# Paired bromine and the rate of SiBr₂ desorption from Si(100)

A silicon atom that leaves as SiBr₂ takes two bromine atoms with it. If both must come from the same surface dimer, the etch rate is set by the fraction $D$ of dimers that carry two bromine atoms. A single dimer with four states gives this fraction in closed form.

## Premises

1. The Si(100) surface is represented by $N$ identical dimers with two sites each. A site is empty or holds one Br atom. The coverage $\theta$ is the fraction of sites that are occupied.
2. One Br atom on a dimer has energy $\varepsilon$, and two have energy $2\varepsilon+w$. The pairing energy $w$ does not depend on temperature, and different dimers do not interact.
3. Bromine hops fast enough, compared with desorption, to keep its equilibrium distribution at the current coverage.
4. A doubly occupied dimer emits SiBr₂ with a rate constant $k_d$ that does not depend on coverage. It is then replaced by an empty dimer, so $N$ stays constant. During this removal step there is no adsorption and no other loss.

The pairing weight is $q=\exp(-w/k_BT)$, where $k_B$ is Boltzmann's constant and $T$ the temperature. A negative $w$ gives $q>1$ and favours pairs.

By premise 4 the desorption rate per dimer is $r=k_dD$. A dimer holds $2\theta$ bromine atoms on average and each event removes two, so

$$-\frac{d\theta}{dt}=r=k_dD. \tag{1}$$

## One dimer, four states

Take one dimer and let the rest of the surface act as a bromine reservoir with chemical potential $\mu$. With $z=\exp[(\mu-\varepsilon)/k_BT]$, the empty state has weight 1, the two singly occupied states have weight $z$ each, and the paired state has weight $qz^2$. The grand partition function is

$$Z=1+2z+qz^2 .$$

The probability of the empty state is $P_0=1/Z$, that of one specified singly occupied state is $u=z/Z$, and that of the pair is $D=qz^2/Z$. Hence $P_0D=qu^2$, which contains neither $\mu$ nor $\varepsilon$.

A given site is occupied either alone or as part of a pair, so $\theta=u+D$. The four probabilities add to one, so $P_0=1-2\theta+D$. Substitution gives

$$D\,(1-2\theta+D)=q\,(\theta-D)^2 . \tag{2}$$

Written for $u=\theta-D$, this is the quadratic

$$(q-1)u^2+u-\theta(1-\theta)=0. \tag{3}$$

Non-negative probabilities require $u$ to lie between zero and the smaller of $\theta$ and $1-\theta$. This selects the smallest positive root, and

$$D=\theta-\frac{2\theta(1-\theta)}{1+S},\qquad S=\sqrt{1+4(q-1)\theta(1-\theta)} . \tag{4}$$

For $q=1$ we have $S=1$ and $D=\theta^2$, the result for randomly occupied sites.

## Reaction order

Define the local reaction order as $n=\partial\ln r/\partial\ln\theta$ at fixed temperature. The chosen root satisfies $1+2(q-1)u=S$, so differentiating (3) gives $\partial u/\partial\theta=(1-2\theta)/S$. Then

$$\frac{\partial D}{\partial\theta}=\frac{S-1+2\theta}{S},\qquad \frac{D}{\theta}=\frac{S-1+2\theta}{1+S},$$

where the second expression is (4) rearranged. Their ratio is

$$n=1+\frac1S . \tag{5}$$

**Dilute bromine.** Expanding (4) in powers of $\theta$ gives

$$D=q\theta^2\left[1-2(q-1)\theta+\dots\right].$$

When both $q\theta\ll1$ and $\theta\ll1$, the rate is second order: $r\approx k_dq\theta^2$. The condition $\theta\ll1$ matters for repulsive pairs. As $q\to0$ at $\theta>1/2$, equation (4) gives $D\to2\theta-1$, because there are more atoms than dimers and some must share.

**Strong pairing.** When $4(q-1)\theta(1-\theta)\gg1$, $S$ is large and $D\approx\theta$. The rate is then first order, $r\approx k_d\theta$, although each molecule contains two bromine atoms.

**Crossover.** For $q>1$ the order is lowest at half coverage, where $n=1+1/\sqrt q$. For $q>4$ it falls through $3/2$, which corresponds to $S=2$, at

$$\theta_\times=\frac12\left(1-\sqrt{1-\frac{3}{q-1}}\right). \tag{6}$$

## Apparent activation energy

Let $k_d=\nu\exp(-E_d/k_BT)$, with a constant prefactor $\nu$ and barrier $E_d$. Differentiating (3) at fixed coverage gives $\partial D/\partial q=u^2/S$. With $qu^2=P_0D$ this becomes $\partial\ln D/\partial\ln q=P_0/S$. The Arrhenius slope at fixed coverage is therefore

$$E_{\rm app}=-\left.\frac{\partial\ln r}{\partial(1/k_BT)}\right|_\theta=E_d+w\,\frac{P_0}{S}. \tag{7}$$

It tends to $E_d+w$ as $\theta\to0$, where a pair must first form, and to $E_d$ as $\theta\to1$, where every dimer already holds one.

## Numbers at 850 K

Take the assumed model parameters $w$ = −0.25 eV, $E_d$ = 2.2 eV and $\nu$ = 1 × 10¹³ s⁻¹. All numbers below belong to this model and are not measured properties of brominated silicon.

At 850 K the thermal energy is 73.2 meV, so $q$ = 30.4 and $k_d$ = 0.903 s⁻¹. Equations (1), (4), (5) and (7) give:

| $\theta$ | $D$ | $q\theta^2$ | $n$ | $r$ (s⁻¹) | $E_{\rm app}$ (eV) |
|---|---|---|---|---|---|
| 0.001 | 2.87 × 10⁻⁵ | 3.04 × 10⁻⁵ | 1.95 | 2.59 × 10⁻⁵ | 1.96 |
| 0.01 | 0.00199 | 0.00304 | 1.68 | 0.00179 | 2.03 |
| 0.1 | 0.0591 | 0.304 | 1.29 | 0.0534 | 2.14 |
| 0.5 | 0.423 | 7.59 | 1.18 | 0.382 | 2.18 |
| 0.9 | 0.859 | 24.6 | 1.29 | 0.776 | 2.20 |

In the first row the second-order law overestimates $D$ by 5.8 %, and in the second row by 53 %. In the last two rows it exceeds one and cannot be a probability. The crossover (6) lies at $\theta_\times$ = 0.0262, so a small coverage alone does not make the desorption second order.

The plot below shows $D=r/k_d$ from (4) against coverage at 850 K, where $q$ = 30.4, on logarithmic axes, so that the slope of the curve is the order $n$. The curve follows the second-order law $q\theta^2$ at the lowest coverages and approaches the first-order law $D=\theta$ at high coverage. Around $\theta_\times$, where the slope passes through $3/2$, it lies well below both.

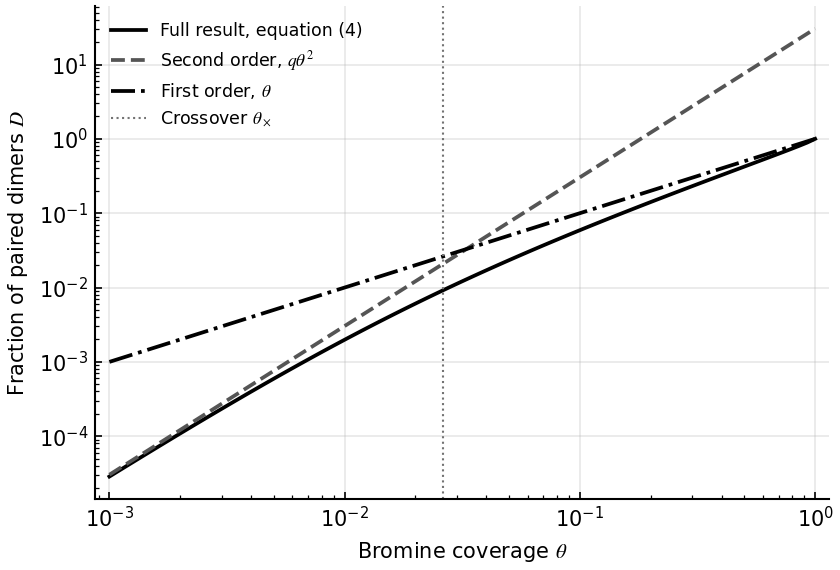

## Comparison with a surface of many dimers

The general statement concerns $N$ dimers sharing a fixed number of bromine atoms, with no outside reservoir. Let $N_0$, $N_1$ and $N_2$ count the empty, singly occupied and paired dimers. Apart from a common factor, the statistical weight of such a population is

$$W=\frac{N!}{N_0!\,N_1!\,N_2!}\;2^{N_1}q^{N_2}. \tag{8}$$

Turning two singly occupied dimers into one pair and one empty dimer multiplies $W$ by

$$\frac{q\,N_1(N_1-1)}{4(N_0+1)(N_2+1)} .$$

This factor falls as $N_2$ grows, so $W$ has a single peak where the factor passes through one. There its logarithm changes by an amount of order $1/N$ per step. The peak thus has a width of order $\sqrt N$, and $N_2/N$ becomes sharp as $N\to\infty$.

Setting the factor to one, with $N_2=ND$, $N_1=2N(\theta-D)$ and $N_0=N(1-2\theta+D)$, gives equation (2) in this limit. The four-state dimer therefore reproduces the infinite surface at every coverage.

A small closed patch differs, because its dimers compete for a fixed stock of atoms. Two dimers sharing two atoms have two paired arrangements of weight $q$ and four split arrangements of weight 1. In a paired arrangement half the dimers hold a pair. At this coverage, $\theta=1/2$,

$$D_{N=2}=\frac{q}{2(q+2)},\qquad D_{N\to\infty}=\frac{\sqrt q}{2(1+\sqrt q)} .$$

Averaging $N_2/N$ with the weights (8) at half coverage gives:

| Dimers | 2 | 20 | 100 | Infinite, equation (4) |
|---|---|---|---|---|
| $D$ | 0.4691 | 0.4213 | 0.4228 | 0.4232 |

## Length of the removal step

In a cyclic etch, let the modification step leave coverage $\theta_0$ and the removal step end at $\theta_f$. Integrating (1) gives the duration

$$t=\frac1{k_d}\int_{\theta_f}^{\theta_0}\frac{d\theta}{D(\theta)} .$$

For $\theta_0$ = 1 and $\theta_f$ = 0.01, numerical integration with (4) gives 10.6 s. The first-order law would give $\ln(\theta_0/\theta_f)/k_d$ = 5.10 s, and the second-order law $(1/\theta_f-1/\theta_0)/(qk_d)$ = 3.61 s.

Both estimates are too short. The first fails because $D=\theta-u\le\theta$. For the second, $q>1$ gives $n\le2$ by (5), so $D/\theta^2$ falls from its dilute limit $q$ as the coverage rises, and $D\le q\theta^2$.

Each event removes one silicon atom, so the silicon removed per dimer is $\int r\,dt=\theta_0-\theta_f$. In this example that is 0.495 atoms per surface site. The two end coverages fix the amount etched in the removal step; together with $k_d$ and the pairing weight they fix its duration.